# Sequential breakdown of a two-layer gate stack: the early failure law

**Premises and notation.** A gate stack of two dielectric layers is held at constant voltage from $t=0$. Layer 1 fails first, after a time $T_1$. Layer 2 gathers no damage before that moment and then lasts a further time $T_2$. The stack fails at $T=T_1+T_2$. The durations $T_1$ and $T_2$ are independent, with distribution functions $F_i$ and densities $f_i$. The distribution function of $T$ is $F$, and $\Gamma$ is the gamma function. Problems 1 to 6 hold whichever material fails first.

## Problem 1. The clock of one layer

Layer $i$ is modelled as $N$ columns of $n$ cells each. After a time $t\le\tau$ on the layer's own clock, each cell is defective, independently of the others, with probability $p=(t/\tau)^m$, where $m>0$. The layer fails when some column is defective throughout.

(a) Find $F_i$ and $f_i$ for large $N$.

(b) Bound $1-e^{-z}$ for $z\ge0$ by polynomials, and find the early form of $F_i$.

**Solution.** (a) A column is defective throughout with probability $p^n$, so the layer survives with probability $(1-p^n)^N$. Define

$$\beta_i=nm,\qquad \eta_i=\tau N^{-1/\beta_i},\qquad x_i(t)=\left(\frac{t}{\eta_i}\right)^{\beta_i}.$$

Then $Np^n=x_i$, and the survival probability $(1-x_i/N)^N$ tends to $e^{-x_i}$ as $N\to\infty$ at fixed $\eta_i$. Hence

$$F_i(t)=1-e^{-x_i},\qquad f_i(t)=\frac{\beta_i x_i}{t}\,e^{-x_i}. \tag{1}$$

This is the Weibull distribution with shape $\beta_i>0$ and scale $\eta_i>0$. Both durations are taken to follow it from here on.

(b) Integrating $0\le e^{-z}\le1$ from $0$ to $z$ gives $0\le1-e^{-z}\le z$. Thus $e^{-z}\ge1-z$, and a second integration gives the lower bound in

$$z-\frac{z^2}{2}\le1-e^{-z}\le z. \tag{2}$$

It follows that $F_i/x_i\to1$ as $t\to0$.

## Problem 2. Two clocks in sequence

(a) Write $F(t)$ as an integral over the unit interval.

(b) Evaluate it for $\beta_1=\beta_2=1$ and $\eta_1\ne\eta_2$, and find its leading term at small $t$.

**Solution.** (a) Suppose that layer 1 fails at time $s<t$. The stack has failed by time $t$ if $T_2\le t-s$, and by independence this has probability $F_2(t-s)$. Summing over $s$,

$$F(t)=\int_0^t f_1(s)\,F_2(t-s)\,ds.$$

Insert (1) and put $s=tu$. With $x_1$ and $x_2$ evaluated at $t$,

$$F(t)=\beta_1x_1\int_0^1u^{\beta_1-1}\,e^{-y}\left(1-e^{-z}\right)du,\qquad y=x_1u^{\beta_1},\quad z=x_2(1-u)^{\beta_2}. \tag{3}$$

Since $T_1+T_2=T_2+T_1$, the function $F$ is unchanged when the pairs $(\beta_1,\eta_1)$ and $(\beta_2,\eta_2)$ are exchanged.

(b) For unit shapes the integrand is a difference of two exponentials, and

$$F(t)=1-\frac{\eta_1e^{-t/\eta_1}-\eta_2e^{-t/\eta_2}}{\eta_1-\eta_2}.$$

The constant and linear terms of the Taylor series cancel. The leading term is $t^2/(2\eta_1\eta_2)$, which equals $x_1x_2/2$.

## Problem 3. The weight of the sequence

For $a,b>0$ define

$$C(a,b)=a\int_0^1u^{a-1}(1-u)^b\,du.$$

Express $C$ through gamma functions. Show that it is symmetric, lies between 0 and 1, and decreases in each argument.

**Solution.** Euler's beta integral has the value $\Gamma(a)\Gamma(b+1)/\Gamma(a+b+1)$. With $a\Gamma(a)=\Gamma(a+1)$,

$$C(a,b)=\frac{\Gamma(a+1)\,\Gamma(b+1)}{\Gamma(a+b+1)}, \tag{4}$$

which is symmetric in $a$ and $b$. The weight $au^{a-1}$ integrates to 1, so $C$ is an average of $(1-u)^b$. Inside the interval this function lies between 0 and 1 and decreases with $b$. Therefore $0<C<1$, and $C$ decreases with $b$. By symmetry it also decreases with $a$.

## Problem 4. The early failure law

(a) Find the leading term $F_0$ of $F$ at early times, with a bound on its error.

(b) Compare it with a stack whose two independent clocks, with the same parameters, both start at $t=0$, and which fails when both have run out.

**Solution.** (a) Write the exponential factors in (3) as

$$e^{-y}\left(1-e^{-z}\right)=\left(1-e^{-z}\right)-\left(1-e^{-y}\right)\left(1-e^{-z}\right).$$

Applying (2) to each bracket gives

$$z-\frac{z^2}{2}-yz\le e^{-y}\left(1-e^{-z}\right)\le z.$$

The remaining factor in (3) is positive, so the inequalities survive integration. By the definition of $C$, the three terms contribute as follows.

| Term | Contribution to (3) |
|---|---|
| $z$ | $C(\beta_1,\beta_2)\,x_1x_2$ |
| $yz$ | $\tfrac12C(2\beta_1,\beta_2)\,x_1^2x_2$ |
| $z^2/2$ | $\tfrac12C(\beta_1,2\beta_2)\,x_1x_2^2$ |

The first contribution is the **early failure law**:

$$\boxed{F_0(t)=\frac{\Gamma(\beta_1+1)\,\Gamma(\beta_2+1)}{\Gamma(\beta_1+\beta_2+1)}\left(\frac{t}{\eta_1}\right)^{\beta_1}\left(\frac{t}{\eta_2}\right)^{\beta_2}} \tag{5}$$

The other two bound its error. For every $t>0$,

$$1-\varepsilon(t)\le\frac{F(t)}{F_0(t)}\le1,\qquad \varepsilon(t)=\frac{C(2\beta_1,\beta_2)\,x_1+C(\beta_1,2\beta_2)\,x_2}{2\,C(\beta_1,\beta_2)}. \tag{6}$$

Because $C$ decreases in each argument, $\varepsilon\le(x_1+x_2)/2$. Hence $F/F_0\to1$ as $t\to0$, and "early" means $x_1\ll1$ and $x_2\ll1$ together. For unit shapes, (5) gives $x_1x_2/2$, in agreement with Problem 2(b).

(b) With simultaneous clocks the failure probability is $F_1F_2$, whose leading term is $x_1x_2$. The sequential stack has the same power of $t$, multiplied by $C(\beta_1,\beta_2)<1$. The event $T_1+T_2\le t$ implies both $T_1\le t$ and $T_2\le t$. Thus $C(\beta_1,\beta_2)$ is the early limit of the probability that the sum fits into the time $t$, given that each duration does.

## Problem 5. The Weibull plot

A Weibull plot shows $W=\ln[-\ln(1-F)]$ against $\ln t$, with $t$ in a fixed unit. A Weibull distribution gives a straight line whose slope is its shape.

(a) Find the early asymptote of $W$ for the stack.

(b) Decide whether $T$ is a Weibull variable.

**Solution.** (a) Collect the powers of $t$ in (5):

$$F_0=\left(\frac{t}{\eta_*}\right)^{\beta},\qquad \beta=\beta_1+\beta_2,\qquad \eta_*=\left[\frac{\eta_1^{\beta_1}\,\eta_2^{\beta_2}}{C(\beta_1,\beta_2)}\right]^{1/\beta}. \tag{7}$$

As $t\to0$, both $-\ln(1-F)/F$ and $F/F_0$ tend to 1. The asymptote is therefore $W=\beta\ln(t/\eta_*)$, and its slope is the sum of the two shapes.

(b) The stack survives to $t$ if either duration exceeds $t$. Conversely, survival to $t$ requires at least one duration to exceed $t/2$. Hence

$$\max_i e^{-x_i(t)}\le1-F(t)\le2\max_i e^{-x_i(t/2)},$$

and taking logarithms,

$$\min_i x_i(t/2)-\ln2\le-\ln(1-F)\le\min_i x_i(t).$$

At large $t$ both bounds grow as $t^{\min(\beta_1,\beta_2)}$, so $W/\ln t\to\min(\beta_1,\beta_2)$. This is smaller than the early slope $\beta_1+\beta_2$. The plot is not a straight line, and $T$ is not a Weibull variable.

## Problem 6. The lifetime of a chip

A chip carries $M$ identical, independent transistors, each with its own pair of clocks. It fails with the first stack. Its lifetime $t_P$ is the time at which its failure probability reaches $P$. Estimate $t_P$ from (7), and enclose the true value between two bounds.

**Solution.** The chip survives with probability $(1-F)^M$. Thus $t_P$ solves $F(t_P)=q$, and replacing $F$ by $F_0$ gives the estimate $t_0$:

$$q=1-(1-P)^{1/M},\qquad t_0=\eta_*\,q^{1/\beta}. \tag{8}$$

To first order in $P$ we have $q=P/M$, so that $t_0\propto M^{-1/(\beta_1+\beta_2)}$.

By (6), $F(t_0)\le q$. Since $F$ increases with time, $t_P\ge t_0$.

For the upper bound put $\bar\varepsilon=\varepsilon(2t_0)$ and suppose that $\bar\varepsilon\le1-2^{-\beta}$. The time $t_+=t_0(1-\bar\varepsilon)^{-1/\beta}$ then does not exceed $2t_0$, so $\varepsilon(t_+)\le\bar\varepsilon$. From (6), $F(t_+)\ge(1-\bar\varepsilon)F_0(t_+)=q$. Therefore

$$t_0\le t_P\le t_0\,(1-\bar\varepsilon)^{-1/\beta}. \tag{9}$$

## Problem 7. High-k failure first, followed by SiO₂ failure

In a model stack the high-k film is layer 1 and the SiO₂ interlayer is layer 2. The voltage $V$ lies across the two together, and there is no charge within or between them.

The first breakdown path through the high-k film is taken as a perfect conductor. It puts the whole of $V$ across the SiO₂ beneath it, in a uniform field, and starts the clock of that region. Later high-k paths in the same transistor are not counted.

Each scale depends on the field $E_i$ acting while its clock runs as $\eta_i\propto e^{-\gamma_iE_i}$, and the shapes do not depend on the field. The working voltage is $V_0=$ 1.0 V. All entries of the following table are assumed parameters, so the results are those of the model.

| Assumed parameter | High-k ($i=1$) | SiO₂ ($i=2$) |
|---|---|---|
| Thickness $d_i$ (nm) | 2.0 | 1.0 |
| Relative permittivity $\kappa_i$ | 20 | 4 |
| Shape $\beta_i$ | 0.8 | 1.5 |
| Scale $\eta_i$ at $V_0$, while the clock runs (s) | 10¹⁴ | 10¹³ |
| Field coefficient $\gamma_i$ (nm/V) | 80 | 30 |

(a) Find the fields at $V_0$ before and after the high-k failure.

(b) Give the early failure law and compare it with the integral (3).

(c) Find the lifetime of a chip with $M=$ 10⁸ transistors at $P=$ 10⁻⁴. Compare it with the lifetime obtained by counting the first high-k failure as chip failure. Take one year as 3.156 × 10⁷ s.

(d) Find the voltage at which $t_0$ equals 10 years.

(e) By what factor is $t_0$ misjudged if $\eta_2$ is evaluated at the field of the intact stack?

**Solution.** (a) Let $E_2^{\,0}$ be the SiO₂ field in the intact stack. Continuity of the displacement gives $\kappa_1E_1=\kappa_2E_2^{\,0}$, and the voltages add as $E_1d_1+E_2^{\,0}d_2=V$. With $D=d_2+d_1\kappa_2/\kappa_1=$ 1.40 nm,

$$E_1=\frac{\kappa_2}{\kappa_1}\frac{V}{D},\qquad E_2^{\,0}=\frac{V}{D},\qquad E_2=\frac{V}{d_2}.$$

The high-k clock runs at $E_1=$ 0.143 V/nm. When it runs out, the SiO₂ field rises from 0.714 V/nm to $E_2=$ 1 V/nm. This last field does not depend on when the high-k film failed, which is consistent with the independence of $T_1$ and $T_2$.

(b) By the symmetry found in Problem 2, law (5) has the same form whether the interlayer or the high-k film fails first. The order enters through the scales, since it fixes the field under which each clock runs. Equations (4) and (7) give $C(\beta_1,\beta_2)=$ 0.461, an early slope $\beta=$ 2.3 and $\eta_*=$ 3.12 × 10¹³ s, so that $F_0=(t/\eta_*)^\beta$ is fixed.

In (6), the coefficients of $x_1$ and $x_2$ are 0.302 and 0.339. Numerical integration of (3) gives:

| $t/\eta_2$ | $F$ | $F_0$ | $F/F_0$ | $1-\varepsilon$ |
|---|---|---|---|---|
| 0.01 | 1.834 × 10⁻⁶ | 1.837 × 10⁻⁶ | 0.9985 | 0.9985 |
| 0.1 | 3.599 × 10⁻⁴ | 3.665 × 10⁻⁴ | 0.9819 | 0.9817 |
| 1 | 0.05089 | 0.07313 | 0.6959 | 0.6126 |

In each row the ratio lies between $1-\varepsilon$ and 1, as (6) requires.

The change of slope derived in Problem 5 appears in the Weibull plot of this stack at $V_0$, drawn from (3) together with the early asymptote and the lines $W=\ln x_i$ of the two clocks taken alone. The stack follows the asymptote of slope $\beta=$ 2.3 at early times and bends away from it around $t=\eta_2$. It stays below the lines of both clocks and at late times approaches that of the high-k film, which has the smaller shape $\beta_1=$ 0.8.

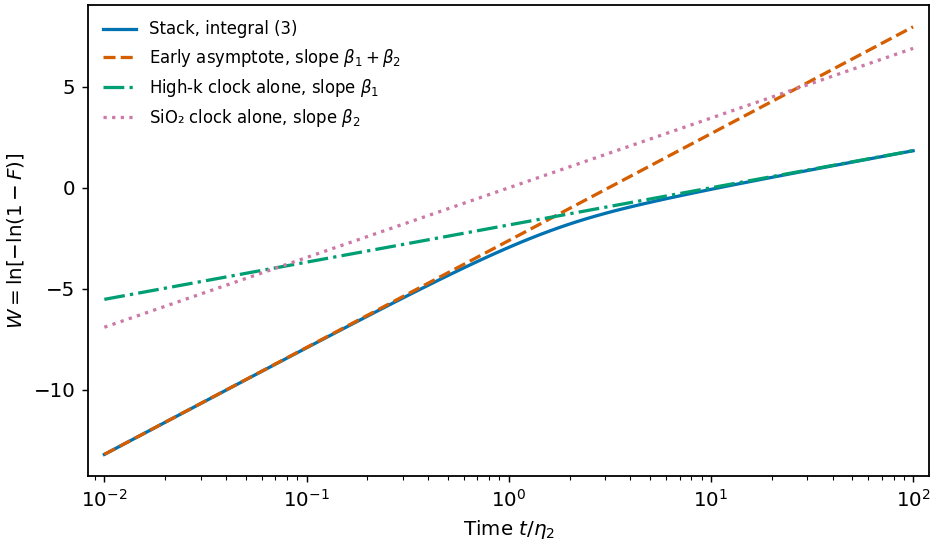

(c) Equation (8) gives $q=$ 1.00 × 10⁻¹² and $t_0=$ 1.89 × 10⁸ s, or 5.99 years. At this time $x_1=$ 2.64 × 10⁻⁵ and $x_2=$ 8.22 × 10⁻⁸, so both clocks are in their early range. Further, $\bar\varepsilon=$ 1.40 × 10⁻⁵, which meets the condition for (9). The true lifetime exceeds $t_0$ by a fraction of at most 6.1 × 10⁻⁶.

If the first high-k failure ended the life of the chip, the condition would be $e^{-Mx_1}=1-P$. Its solution is

$$t=\eta_1\left[-\frac{\ln(1-P)}{M}\right]^{1/\beta_1},$$

which is 0.100 s. By the time $t_0$, a chip contains on average $MF_1(t_0)=$ 2640 transistors with a failed high-k film. The probability that any of them has also lost its SiO₂ layer is still no greater than $P$.

(d) Both fields are proportional to $V$. Hence $\eta_i(V)=\eta_i(V_0)\,e^{-g_i(V-V_0)}$, with

$$g_1=\frac{\gamma_1\kappa_2}{\kappa_1D},\qquad g_2=\frac{\gamma_2}{d_2}.$$

In (7) and (8), neither $C$ nor $q$ depends on $V$. It follows that

$$t_0(V)=t_0(V_0)\,e^{-g(V-V_0)},\qquad g=\frac{\beta_1g_1+\beta_2g_2}{\beta_1+\beta_2}.$$

The voltage coefficient of the early lifetime is the mean of those of the layers, weighted by their shapes. Here $g_1=$ 11.4 V⁻¹, $g_2=$ 30 V⁻¹ and $g=$ 23.5 V⁻¹. The target time $t_{\rm L}$ of 10 years is reached at

$$V=V_0-\frac1g\ln\frac{t_{\rm L}}{t_0(V_0)},$$

which is 0.978 V. Since $t_P\ge t_0$, the model chip meets the target at this voltage.

(e) Using $E_2^{\,0}$ in place of $E_2$ multiplies $\eta_2$ by $\exp[\gamma_2(E_2-E_2^{\,0})]$, which is 5280 at $V_0$. By (7) and (8), $t_0\propto\eta_2^{\beta_2/\beta}$. Omitting the rise of the SiO₂ field after the high-k failure therefore overestimates the lifetime by the factor

$$\exp\left[\frac{\beta_2}{\beta_1+\beta_2}\,\gamma_2\left(E_2-E_2^{\,0}\right)\right],$$

which for this stack is 268.